\section*{Premises and conventions}

Consider a three-electron ion in units $\hbar=c=1$, with fine-structure constant $\alpha$ and electron mass $m$. Orbitals $|n\rangle$ with energies $\varepsilon_n$, rest energy included, solve the Dirac equation in the nuclear field. The reference state $|0\rangle$ is the determinant of the occupied orbitals $1,2,3$; its energy is $E_0$. $P$ and $Q$ are permutations of these labels, and $(-1)^P$ is the parity of $P$. In $\langle ab|I|cd\rangle$ the first electron goes from $c$ to $a$, the second from $d$ to $b$.

In Feynman gauge one exchanged photon of energy $\omega$ gives
\begin{equation}
I(\omega)=\alpha\,(1-\boldsymbol\alpha_1\!\cdot\boldsymbol\alpha_2)\,
\frac{e^{i\sqrt{\omega^2-\mu^2+i0}\;r_{12}}}{r_{12}}
=\int du\,K(u)\,e^{-i\omega u}.
\end{equation}
Here $\mu$ is a photon mass, sent to zero at the end, and $u$ is the time between the two vertices. Since $I$ and $K$ are even, $I'(0)=0$ at fixed $\mu$. The integrals of $K$ and $uK$ that occur below are taken to converge.

Let the interaction act during a time $T$. The amplitude to stay in $|0\rangle$ is $A=1+S_1+S_2+\dots$, ordered by the number of exchanged photons. Diagrams with self-energy or vacuum-polarisation loops are left out. For an isolated level $\log A=-i\,\Delta E\,T$ plus terms that do not grow with $T$. The two-photon shift is therefore read from
\begin{equation}
-i\,\Delta E^{(2)}T=\Big[S_2-\tfrac12S_1^2\Big]_{\text{linear in }T},
\end{equation}
and its real part shifts the level.

\section*{Step 1: the three-electron diagram}

\textbf{Predict.} Two photons join three electron lines. How many internal electron propagators are there, and is any energy left to integrate over?

\textbf{Answer.} There is one propagator, on the middle line, and no closed loop. Photon $A$ acts at time $s$ on line 1 and $t$ on line 2. Photon $B$ acts at $t'$ on line 2 and $s'$ on line 3. The propagator is
\begin{equation}
\sum_n |n\rangle\langle n|\,e^{-i\varepsilon_n(t'-t)}
\begin{cases}\theta(t'-t),&\varepsilon_n>0,\\-\theta(t-t'),&\varepsilon_n<0.\end{cases}
\end{equation}

Now count. Second order in the pair interaction $\tfrac12\psi^\dagger\psi^\dagger K\psi\psi$ carries $\tfrac1{2!}(-i/2)^2$. There are $2\times2$ choices of the vertices to connect and 2 directions of the connection, so the factor is $(-i)^2$. The remaining three creation and three annihilation operators, evaluated in the determinant, give $\sum_{PQ}(-1)^{P+Q}$ with unit weight.

\section*{Step 2: the time integrals}

Define
\begin{equation}
\omega_1=\varepsilon_{Q1}-\varepsilon_{P1},\quad
\omega_3=\varepsilon_{P3}-\varepsilon_{Q3},\quad
D=\varepsilon_{Q1}+\varepsilon_{Q2}-\varepsilon_{P1}-\varepsilon_n .
\end{equation}
Integrating over $s-t$ turns the first kernel into $I(\omega_1)$; integrating over $s'-t'$ turns the second into $I(\omega_3)$. The phase left at $t$ is $e^{-iDt}$. Because $P$ and $Q$ permute the same orbitals,
\begin{equation}
\varepsilon_{P2}+\varepsilon_{P3}-\varepsilon_n-\varepsilon_{Q3}=D,
\end{equation}
so the phase left at $t'$ is $e^{iDt'}$.

\textbf{Predict.} For $D\neq0$, do positive and negative $\varepsilon_n$ give denominators of opposite sign?

\textbf{Answer.} For $\varepsilon_n>0$,
\begin{equation}
\int_0^T\!dt\int_t^T\!dt'\,e^{iD(t'-t)}=\frac{iT}{D}+\frac{1-e^{iDT}}{D^2}.
\end{equation}
For $\varepsilon_n<0$ the opposite time order changes the sign of the linear term, and the minus sign in the propagator restores it. Both give $iT/D$. Since $(-i)^2\,iT/D=-iT/D$,
\begin{equation}
\boxed{\Delta E_{\rm irr}=\sum_{PQ}(-1)^{P+Q}\sum_n{}^{'}
\frac{\langle P2\,P3|I(\omega_3)|n\,Q3\rangle\langle P1\,n|I(\omega_1)|Q1\,Q2\rangle}
{\varepsilon_{Q1}+\varepsilon_{Q2}-\varepsilon_{P1}-\varepsilon_n}}
\end{equation}
The sum runs over both signs of energy; the prime removes $D=0$.

\section*{Step 3: vanishing denominators}

Take $1s_{+}$, $1s_{-}$ and $v=2p_{1/2}$, $m_j=+\tfrac12$, around a point nucleus. A three-electron state of energy $2\varepsilon_{1s}+\varepsilon_v$ must contain two $1s$ electrons, because $\varepsilon_v$ is the next orbital energy above $\varepsilon_{1s}$. The third orbital is then $2s$ or $2p_{1/2}$. Parity and total angular-momentum projection select $|0\rangle$ itself.

For $D=0$ put $u=s-t$ and $v'=s'-t'$, and use the mean times $\tau_A=t+u/2$ and $\tau_B=t'+v'/2$. Then
\begin{equation}
\theta(t'-t)=\theta\!\left(\tau_B-\tau_A+\tfrac{u-v'}2\right).
\end{equation}

\textbf{Predict.} Which part of this step function grows as $T^2$, and what removes it?

\textbf{Answer.} It is $\theta(\tau_B-\tau_A)$. Group each photon's vertices into one operator at its mean time,
\begin{equation}
\mathcal V(\tau)=\tfrac12\int du\,\psi^\dagger(\tau+\tfrac u2)\psi^\dagger(\tau-\tfrac u2)K(u)\psi(\tau-\tfrac u2)\psi(\tau+\tfrac u2).
\end{equation}
By Wick's theorem, the mean-time-ordered terms with $D=0$, together with their two-electron counterparts, add up to $\langle0|\mathcal V(\tau_B)|0\rangle\langle0|\mathcal V(\tau_A)|0\rangle$. Pauli-forbidden intermediate states cancel in this sum. Integration over $\tau_B>\tau_A$ gives half of the unrestricted product, which is $\tfrac12S_1^2$, and the subtraction in $\log A$ removes it.

What remains of the step function integrates over $\tau_B-\tau_A$ to $(u-v')/2$. With
\begin{equation}
\int du\,u\,K(u)e^{-i\omega u}=i\,I'(\omega),\qquad
\int dv'\,v'K(v')e^{i\omega v'}=-i\,I'(\omega),
\end{equation}
the linear term is $\tfrac{i}{2}T$ times a sum of two products. Multiplication by $(-i)^2$ gives the reducible three-electron part,
\begin{equation}
\begin{aligned}
\Delta E_{\rm red}=\tfrac12\sum_{PQ}(-1)^{P+Q}\sum_{n:\,D=0}\Big[
&\langle P2\,P3|I'(\omega_3)|n\,Q3\rangle\langle P1\,n|I(\omega_1)|Q1\,Q2\rangle\\
+&\langle P2\,P3|I(\omega_3)|n\,Q3\rangle\langle P1\,n|I'(\omega_1)|Q1\,Q2\rangle\Big].
\end{aligned}
\end{equation}
This fixes the split: mean-time ordering is used here, and the corresponding remainder of the two-electron diagrams belongs to the two-electron part.

\section*{Step 4: a number for Pb$^{79+}$}

We evaluate one part of $\Delta E_{\rm irr}$: the direct terms with $v$ on the middle line, keeping the charge part $\alpha/r_{12}$ of both photons. The model has a point nucleus with $Z=$ 82.

\textbf{Predict.} How many permutation terms contribute, and with which photon energies?

\textbf{Answer.} There are two, since the $1s$ electrons can exchange the outer lines. Here $P=Q$, so $\omega_1=\omega_3=0$. Each $1s$ electron produces the same spherical potential $U(r)$, hence
\begin{equation}
\delta E=2E_2,\qquad E_2=\sum_n{}^{'}\frac{|\langle v|U|n\rangle|^2}{\varepsilon_v-\varepsilon_n}.
\end{equation}

Set $m=1$. The radial functions $G,F$ of $v$ obey, with $\zeta=Z\alpha$,
\begin{equation}
G'+\frac Gr=\Big(\varepsilon+1+\frac\zeta r\Big)F,\qquad
F'-\frac Fr=\Big(1-\varepsilon-\frac\zeta r\Big)G .
\end{equation}
Let $g,f$ be their first-order changes under $U$, $E_1=\langle v|U|v\rangle$ and $\rho=G^2+F^2$. Differentiating $W=Gf-Fg$ and inserting the perturbed equations leaves $W'=(U-E_1)\rho$. Write
\begin{equation}
(g,f)=b\,(G,F)+\frac W\rho(-F,G).
\end{equation}
Multiply the perturbed equations by $G$ and $F$ and add them. The source terms cancel, leaving
\begin{equation}
b'=\frac{W}{\rho^2}\Big[2(G^2-F^2)+\frac{4GF}{r}\Big].
\end{equation}
Since $E_2=\int(U-E_1)\rho\,b\,dr=\int W'b\,dr$ and $Wb$ vanishes at both ends,
\begin{equation}
E_2=-\int_0^\infty\frac{W^2}{\rho^2}\Big[2(G^2-F^2)+\frac{4GF}{r}\Big]dr .
\end{equation}
This one integral contains the whole sum over $n$, with both signs of energy.

Let $\gamma=\sqrt{1-\zeta^2}$, $\varepsilon=\sqrt{(1+\gamma)/2}$, $\lambda=\sqrt{1-\varepsilon^2}$ and $x=2\lambda r$. Substitution in the radial equations verifies
\begin{equation}
\begin{aligned}
G&\propto x^\gamma e^{-x/2}\Big[\zeta+\frac{\varepsilon(1+\varepsilon)}{(1+2\varepsilon)\lambda}x\Big],\\
F&\propto x^\gamma e^{-x/2}\Big[1+\gamma-\frac{\varepsilon}{1+2\varepsilon}x\Big],
\end{aligned}
\end{equation}
with a common constant. The $1s$ density is proportional to $x^{2\gamma}e^{-2\varepsilon x}$, so $U=2\alpha\lambda\,w(x)$ with
\begin{equation}
w(x)=\frac{1}{\Gamma(2\gamma+1)}\Big[\frac{\gamma(2\gamma+1,2\varepsilon x)}{x}+2\varepsilon\,\Gamma(2\gamma,2\varepsilon x)\Big],
\end{equation}
where $\gamma(a,y)$ and $\Gamma(a,y)$ are the lower and upper incomplete gamma functions. With $G,F$ now normalised in $x$, and $\bar w=\int w\rho\,dx$,
\begin{equation}
E_2=-\alpha^2\!\int_0^\infty\!\frac{\tilde W^2}{\rho^2}\Big[2(G^2-F^2)+\frac{8\lambda GF}{x}\Big]dx,\quad
\tilde W=\int_0^x(w-\bar w)\rho\,dx' .
\end{equation}

\textbf{Check.} Replacing $U$ by $\alpha/r$ changes $\zeta$ to $\zeta-\alpha$, so $E_2/\alpha^2$ must equal $\tfrac12\,d^2\varepsilon/d\zeta^2$. The integral gives −0.27649, the derivative −0.27649.

The $1s$ potential $w$ lies well below the point-charge form $1/x$ of this check near the nucleus and merges with it farther out, while the density $\rho$ of $v$ reaches into the region where the two differ. All three are plotted against $x=2\lambda r$ at fixed $Z=$ 82, with $\rho$ normalised in $x$.

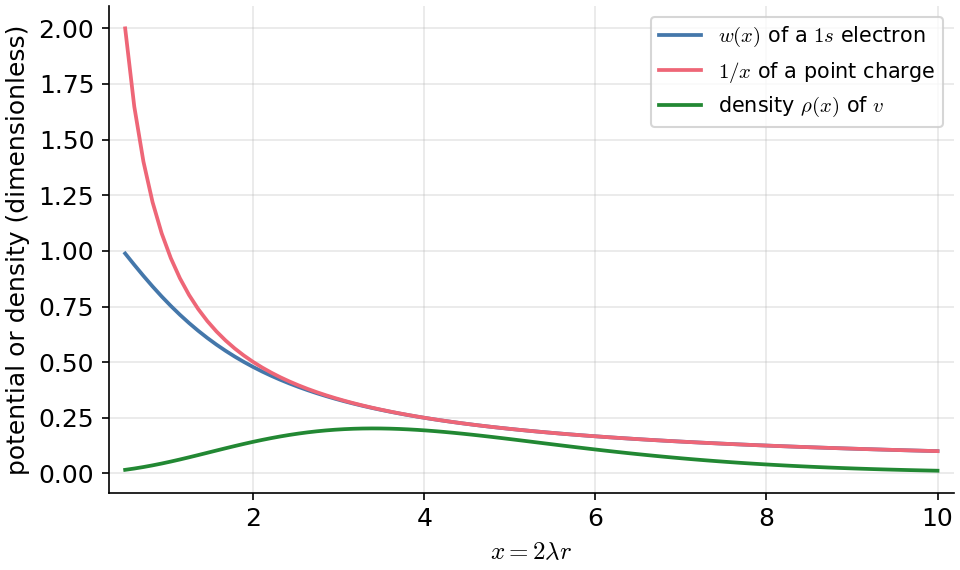

For the $1s$ potential, $\gamma=$ 0.8012, $\varepsilon=$ 0.9490 and $E_2/\alpha^2=$ −0.1681. Restoring the unit $mc^2$,
\begin{equation}
\delta E=2E_2,
\end{equation}
which is −9.149 eV. This is the direct charge contribution, with the $2p_{1/2}$ electron on the middle line, to the three-electron two-photon exchange in the point-nucleus model of Pb$^{79+}$.